Dear Clara,

Your asymmetric Raman line can be decoded with a model of a heavily p-doped semiconductor: one optical phonon, a continuum of hole excitations between valence bands, and light that creates both. The seven problems below lead from the continuum to the line profile, and then from three readings on a spectrum back to the coupling.

**Conventions.** Energies are divided by $hc$ and given as wave numbers; $\omega$ is the Raman shift on the Stokes side. The system starts in its ground state $|0\rangle$ with energy zero. The light creates one excitation, and the Hamiltonian conserves their number. The phonon state $|p\rangle$ has the bare wave number $\omega_0$. The continuum states satisfy $\langle\omega'|\omega''\rangle=\delta(\omega'-\omega'')$ and have the density $\rho(\omega')$. In the one-excitation space

$$H=\omega_0|p\rangle\langle p|+\int d\omega'\,\omega'|\omega'\rangle\langle\omega'|+V\int d\omega'\sqrt{\rho(\omega')}\,\big(|\omega'\rangle\langle p|+|p\rangle\langle\omega'|\big),$$

$$T|0\rangle=T_p|p\rangle+T_e\int d\omega'\sqrt{\rho(\omega')}\,|\omega'\rangle .$$

The coupling $V\neq0$ and the Raman amplitudes $T_p$, $T_e$ are real and independent of $\omega'$. The intensity, with the optical prefactors divided out, is

$$I(\omega)=\sum_f|\langle f|T|0\rangle|^2\,\delta(\omega-\omega_f)=-\frac1\pi\,\mathrm{Im}\,S(\omega+i0),\qquad S(z)=\langle 0|T^\dagger(z-H)^{-1}T|0\rangle .$$

The sum runs over the eigenstates of $H$ and becomes an integral in the continuum. I take $\omega$ inside the continuum, where $\rho$ is positive and smooth.

## Problem 1. What does the continuum do on its own?

Define $g(z)=\int d\omega'\,\rho(\omega')/(z-\omega')$. Find its real and imaginary parts just above the real axis. Evaluate the real part for a density that is constant between the edges $a$ and $b$ and zero elsewhere.

**Solution.** With a small positive $\eta$,

$$\frac{1}{\omega-\omega'+i\eta}=\frac{\omega-\omega'}{(\omega-\omega')^2+\eta^2}-\frac{i\eta}{(\omega-\omega')^2+\eta^2}.$$

As $\eta\to0$, the last fraction, taken without the factor $-i$, concentrates at $\omega'=\omega$ and keeps the area $\pi$. The first becomes a principal value. Hence

$$g(\omega+i0)=R(\omega)-i\pi\rho(\omega),\qquad R(\omega)=\mathrm{P}\!\int\frac{\rho(\omega')}{\omega-\omega'}\,d\omega' .$$

This $R$ is the Hilbert transform of $\rho$ without the prefactor $1/\pi$.

For the flat density, cut out a symmetric gap of half-width $d$ around $\omega$. The part below the gap gives $\rho\ln[(\omega-a)/d]$, and the part above gives $-\rho\ln[(b-\omega)/d]$. The gap width cancels in the sum:

$$R(\omega)=\rho\,\ln\frac{\omega-a}{b-\omega},\qquad a<\omega<b .$$

In the lower half of the band the logarithm is negative, and in the upper half it is positive. At the band centre it vanishes.

## Problem 2. How does the continuum change the phonon?

Calculate the phonon propagator $D(z)=\langle p|(z-H)^{-1}|p\rangle$. Read off the shift and the width of the phonon.

**Solution.** Solve $(z-H)|\psi\rangle=|p\rangle$ with $|\psi\rangle=A|p\rangle+\int d\omega'B(\omega')|\omega'\rangle$. Projection on the two kinds of state gives

$$(z-\omega_0)A-V\int d\omega'\sqrt{\rho}\,B=1,\qquad (z-\omega')B-V\sqrt{\rho}\,A=0 .$$

The second equation gives $B=V\sqrt\rho\,A/(z-\omega')$. Inserted into the first, it yields $(z-\omega_0-V^2g)A=1$. Since $A=D$,

$$D(\omega+i0)=\frac{1}{\omega-\omega_0-\Delta+i\Gamma},\qquad \Delta=V^2R,\qquad \Gamma=\pi V^2\rho .$$

The spectral function of the phonon is therefore

$$-\frac1\pi\,\mathrm{Im}\,D=\frac{1}{\pi}\,\frac{\Gamma}{(\omega-\omega_0-\Delta)^2+\Gamma^2}.$$

If $R$ and $\rho$ are constant across the line, this is a Lorentzian centred at $\omega_0+\Delta$. Its half width at half maximum is $\Gamma$, so its full width is $2\Gamma$.

The sign of $\Delta$ follows from the denominator in $R$. Continuum states above $\omega$ contribute negatively and push the phonon down; states below push it up. For a flat band, a phonon in the lower half of the continuum softens.

## Problem 3. Which paths does the light take?

The light can create the phonon directly, or a hole excitation that then couples to the phonon. Calculate the full response $S(z)$ with both amplitudes present.

**Solution.** The source is now $T|0\rangle$ instead of $|p\rangle$. With the same ansatz for $|\psi\rangle$,

$$(z-\omega_0)A-V\int d\omega'\sqrt{\rho}\,B=T_p,\qquad (z-\omega')B-V\sqrt\rho\,A=T_e\sqrt\rho .$$

The second equation gives

$$B=\frac{\sqrt\rho\,(T_e+VA)}{z-\omega'},\qquad \int d\omega'\sqrt\rho\,B=g\,(T_e+VA).$$

The first equation then becomes

$$(z-\omega_0-V^2g)\,A=T_p+VT_eg .$$

The phonon is thus driven by an effective amplitude $T_p+VT_eg$: the direct path plus the path through the continuum. Projecting $|\psi\rangle$ back on the source gives

$$S=T_pA+T_e\,g\,(T_e+VA)=T_e^2g+\frac{(T_p+VT_eg)^2}{z-\omega_0-V^2g}.$$

The first term is the response of the uncoupled continuum. The second contains the dressed phonon and its interference with the continuum. The square is an algebraic square, not a squared modulus, because the same complex path factor occurs on the way in and on the way out.

## Problem 4. Where does the asymmetric profile come from?

Take $T_e\neq0$ and extract $I(\omega)$ from $S$. Show that one parameter $q$ fixes the shape when $R$ and $\rho$ are constant across the line.

**Solution.** Measure the distance from resonance in half widths:

$$e=\frac{\omega-\omega_0-\Delta}{\Gamma},\qquad \omega-\omega_0-V^2g=\Gamma(e+i).$$

Write the driving amplitude with its imaginary part scaled to $-1$:

$$T_p+VT_eg=\pi\rho VT_e\,(q-i),\qquad q=\frac{VT_p/T_e+V^2R}{\pi V^2\rho}.$$

Since $(\pi\rho VT_e)^2/\Gamma=\pi\rho T_e^2$, the response becomes

$$S=T_e^2R+\pi\rho T_e^2\left[-i+\frac{(q-i)^2}{e+i}\right].$$

Multiply numerator and denominator of the fraction by $e-i$. The numerator is $(q^2-1-2iq)(e-i)$, with the imaginary part $-(q^2-1)-2qe$. The imaginary part of the bracket is therefore

$$-1-\frac{q^2-1+2qe}{1+e^2}=-\frac{(q+e)^2}{1+e^2}.$$

This gives the Fano profile

$$\boxed{I=I_0\,\frac{(q+e)^2}{1+e^2},\qquad I_0=T_e^2\rho .}$$

Up to the common factor $V/T_e$, the numerator of $q$ is the real part of the driving amplitude $T_p+VT_eg$, and the denominator is minus its imaginary part. Reversing the sign of $T_p/T_e$ reverses $q$ if $R=0$; otherwise the term $V^2R$ stays behind.

Multiplying out $q$ and $e$ gives an equivalent form without a division by $T_e$:

$$I(\omega)=\rho\,\frac{[\,T_e(\omega-\omega_0)+VT_p\,]^2}{(\omega-\omega_0-\Delta)^2+\Gamma^2}.$$

For $T_e=0$ it reduces to $T_p^2$ times the spectral function of Problem 2. For constant $R$ and $\rho$, the asymmetry thus requires light scattering from the continuum as well as coupling to it. The last two displayed forms of $I$ remain valid when $R$ and $\rho$ depend on $\omega$; then $q$, $\Gamma$ and $I_0$ do too.

## Problem 5. Which points of the line should be read?

Treat $q\neq0$, $\Gamma$, $\Delta$ and $I_0$ as constants. Find the zero, the maximum and the point where the line crosses its background $I_0$. Include a constant signal $C$ from other excitations that do not couple to the phonon or to this continuum.

**Solution.** The numerator vanishes at $e=-q$. For the maximum, use the identity

$$(1+q^2)(1+e^2)-(q+e)^2=(1-qe)^2 .$$

Division by $1+e^2$ gives

$$\frac{I}{I_0}=1+q^2-\frac{(1-qe)^2}{1+e^2}.$$

The subtracted term is never negative and vanishes at $e=1/q$. The maximum is therefore $1+q^2$ and lies there. At resonance, $e=0$, the intensity is $q^2I_0$, which is smaller by $I_0$.

The background crossing requires $(q+e)^2=1+e^2$, so

$$e_c=\frac{1-q^2}{2q}=\frac12\left(-q+\frac1q\right).$$

The line crosses its background exactly halfway between its zero and its maximum. This gives you a test of the profile that needs no fit.

The separate signal $C$ adds to the intensity without interference, since its final states are orthogonal to those of the model. The zero becomes a minimum of height $C$. Let $\omega_z$ and $\omega_m$ be the positions of minimum and maximum, and let $I_b=I_0+C$ be the background far from the line. Then

$$r=\frac{I(\omega_m)-I(\omega_z)}{I_b-I(\omega_z)}=1+q^2,\qquad \omega_m-\omega_z=\Gamma\left(q+\frac1q\right).$$

The second relation fixes the sign: $q$ is positive if the minimum lies below the maximum. With that sign,

$$|q|=\sqrt{r-1},\qquad \Gamma=\frac{\omega_m-\omega_z}{q+1/q},\qquad \omega_r=\omega_z+q\Gamma,$$

where $\omega_r$ is the resonance, $e=0$.

The zero has one more property. From the second form of $I$ in Problem 4,

$$\omega_z=\omega_0-\frac{VT_p}{T_e}.$$

Neither $R$ nor $\rho$ enters. The position of the zero is independent of the density of the continuum, even when $R$ varies across the line.

## Problem 6. What do three readings say about the coupling?

For the doped model semiconductor, take these invented readings: a minimum at 480 cm$^{-1}$, a maximum at 520 cm$^{-1}$ and a ratio $r=$ 10. Let the hole continuum be flat between assumed edges $a=$ 100 cm$^{-1}$ and $b=$ 2000 cm$^{-1}$. Find $q$, $\Gamma$, the shift $\Delta$, the bare phonon and the coupling strength $V^2\rho$.

**Solution.** The minimum lies below the maximum, so $q$ is positive. Problem 5 gives

$$q=\sqrt{r-1},\qquad \Gamma=\frac{\omega_m-\omega_z}{q+1/q},\qquad \omega_r=\omega_z+q\Gamma .$$

The values are $q=$ 3, $\Gamma=$ 12 cm$^{-1}$ and $\omega_r=$ 516.0 cm$^{-1}$. The landmarks of the line are:

| Point | $e$ | $\omega$ (cm$^{-1}$) | $I/I_0$ |
|---|---:|---:|---:|
| Zero | -3.00 | 480.0 | 0 |
| Background crossing | -1.33 | 500.0 | 1 |
| Resonance | 0 | 516.0 | 9.0 |
| Maximum | 0.33 | 520.0 | 10.0 |

These steps did not use the band edges. The edges enter through the shift. From Problems 1 and 2,

$$V^2\rho=\frac{\Gamma}{\pi},\qquad \Delta(\omega_r)=\frac{\Gamma}{\pi}\ln\frac{\omega_r-a}{b-\omega_r},\qquad \omega_0=\omega_r-\Delta(\omega_r).$$

The coupling strength is $V^2\rho=$ 3.82 cm$^{-1}$. The shift is $\Delta=$ -4.86 cm$^{-1}$, a softening, because the resonance lies in the lower half of the assumed band. The bare phonon of the model is at $\omega_0=$ 520.9 cm$^{-1}$.

The amplitude ratio follows from the zero:

$$\frac{VT_p}{T_e}=\omega_0-\omega_z ,$$

which equals 40.9 cm$^{-1}$. The three readings determine $V^2\rho$ and, with the edges, $VT_p/T_e$. They do not determine $V$, $\rho$ and $T_p/T_e$ separately: replacing $V$ by $sV$, $\rho$ by $\rho/s^2$, $T_e$ by $sT_e$ and leaving $T_p$ unchanged gives the same spectrum for every nonzero $s$.

## Problem 7. What happens when the continuum becomes denser?

First check how much the variation of $R$ moves the maximum in Problem 6. Then double $\rho$ at fixed $V$, $T_p$, $T_e$, $\omega_0$, $a$ and $b$. Does the maximum follow the softening phonon?

**Solution.** Around the resonance, the shift has the slope

$$\Delta'(\omega_r)=\frac{\Gamma}{\pi}\left(\frac{1}{\omega_r-a}+\frac{1}{b-\omega_r}\right).$$

Let $x=(\omega-\omega_r)/\Gamma$ and $s=1-\Delta'(\omega_r)$. To first order in the variation of $\Delta$ with $\omega$, the resonance denominator contains $sx$ instead of $x$:

$$\frac{I}{I_0}=\frac{(x+q)^2}{1+s^2x^2}.$$

Setting the derivative to zero gives $1+s^2x^2=s^2x(x+q)$, hence $x=1/(qs^2)$. The height there is $q^2+1/s^2$. For $s=1$ both results return to those of Problem 5.

Here $\Delta'(\omega_r)=$ 0.0118. The complete profile with the logarithm in $\Delta(\omega)$ has its maximum at 520.10 cm$^{-1}$, compared with the reading of 520 cm$^{-1}$. Its height is 10.02 $I_0$. The difference in position is less than one hundredth of $\Gamma$, so constant $R$ is adequate at that tolerance for this set of parameters.

Now double the density. Both $\Gamma$ and the function $\Delta(\omega)$ double. The new resonance $\omega_r^{\prime}$ solves

$$\omega_r^{\prime}=\omega_0+2\Delta(\omega_r^{\prime}),$$

where $\Delta$ is the function for the original density. The zero stays at $\omega_z$, so the new shape parameter at resonance is $q'=(\omega_r^{\prime}-\omega_z)/(2\Gamma)$. I take the maximum from the complete profile, within $3\Gamma$ of the original resonance:

| Quantity | Original $\rho$ | Doubled $\rho$ |
|---|---:|---:|
| Half width (cm$^{-1}$) | 12.0 | 24.0 |
| Zero (cm$^{-1}$) | 480.0 | 480.0 |
| Resonance (cm$^{-1}$) | 516.0 | 511.0 |
| $q$ at resonance | 3.00 | 1.29 |
| Maximum (cm$^{-1}$) | 520.1 | 530.5 |
| Maximum over background $T_e^2\rho$ | 10.02 | 2.72 |

The resonance moves down, but the maximum moves up. The formula for constant $R$ shows why:

$$\omega_m=\omega_r+\frac{\Gamma}{q}=\omega_r+\frac{\Gamma^2}{\omega_r-\omega_z}.$$

Doubling $\Gamma$ multiplies the numerator of the last term by four, while the softening reduces its positive denominator. The maximum is therefore pushed further above the resonance, and for these parameters that push exceeds the softening.

The doubling of $\rho$ at fixed $V$, $T_p$, $T_e$, $\omega_0$, $a$ and $b$ is plotted here with the complete profiles, each divided by its own background $T_e^2\rho$, for band edges at 100 and 2000 cm$^{-1}$. Both curves touch zero at the same Raman shift. With the denser continuum the line is broader and lower relative to its background, and its maximum lies further up although the marked resonance has moved down.

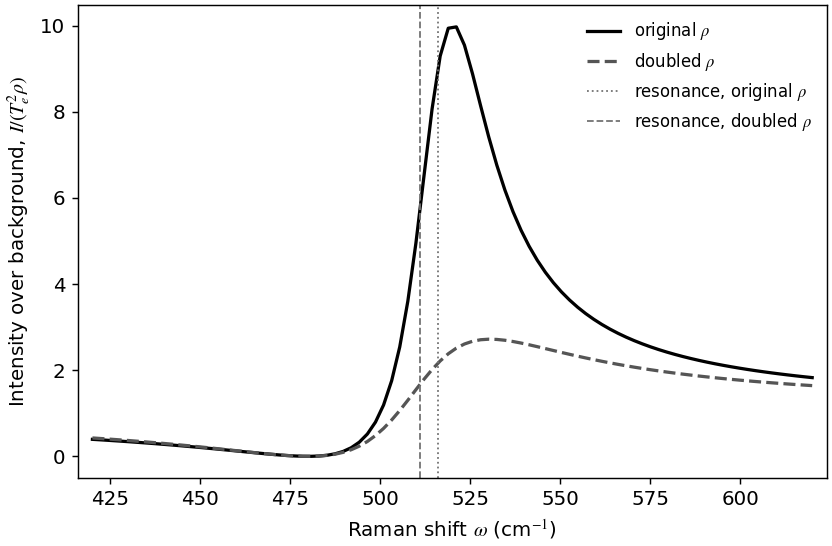

For your spectra, this means that an upward shift of the maximum does not prove that the phonon hardens. Under the premises of the model, determine $\omega_r$ from the zero, the maximum and the background together. If the zero stays fixed while the line broadens, the data agree with a change of $\rho$ at constant $\omega_0$ and $VT_p/T_e$.

Yours,
Martin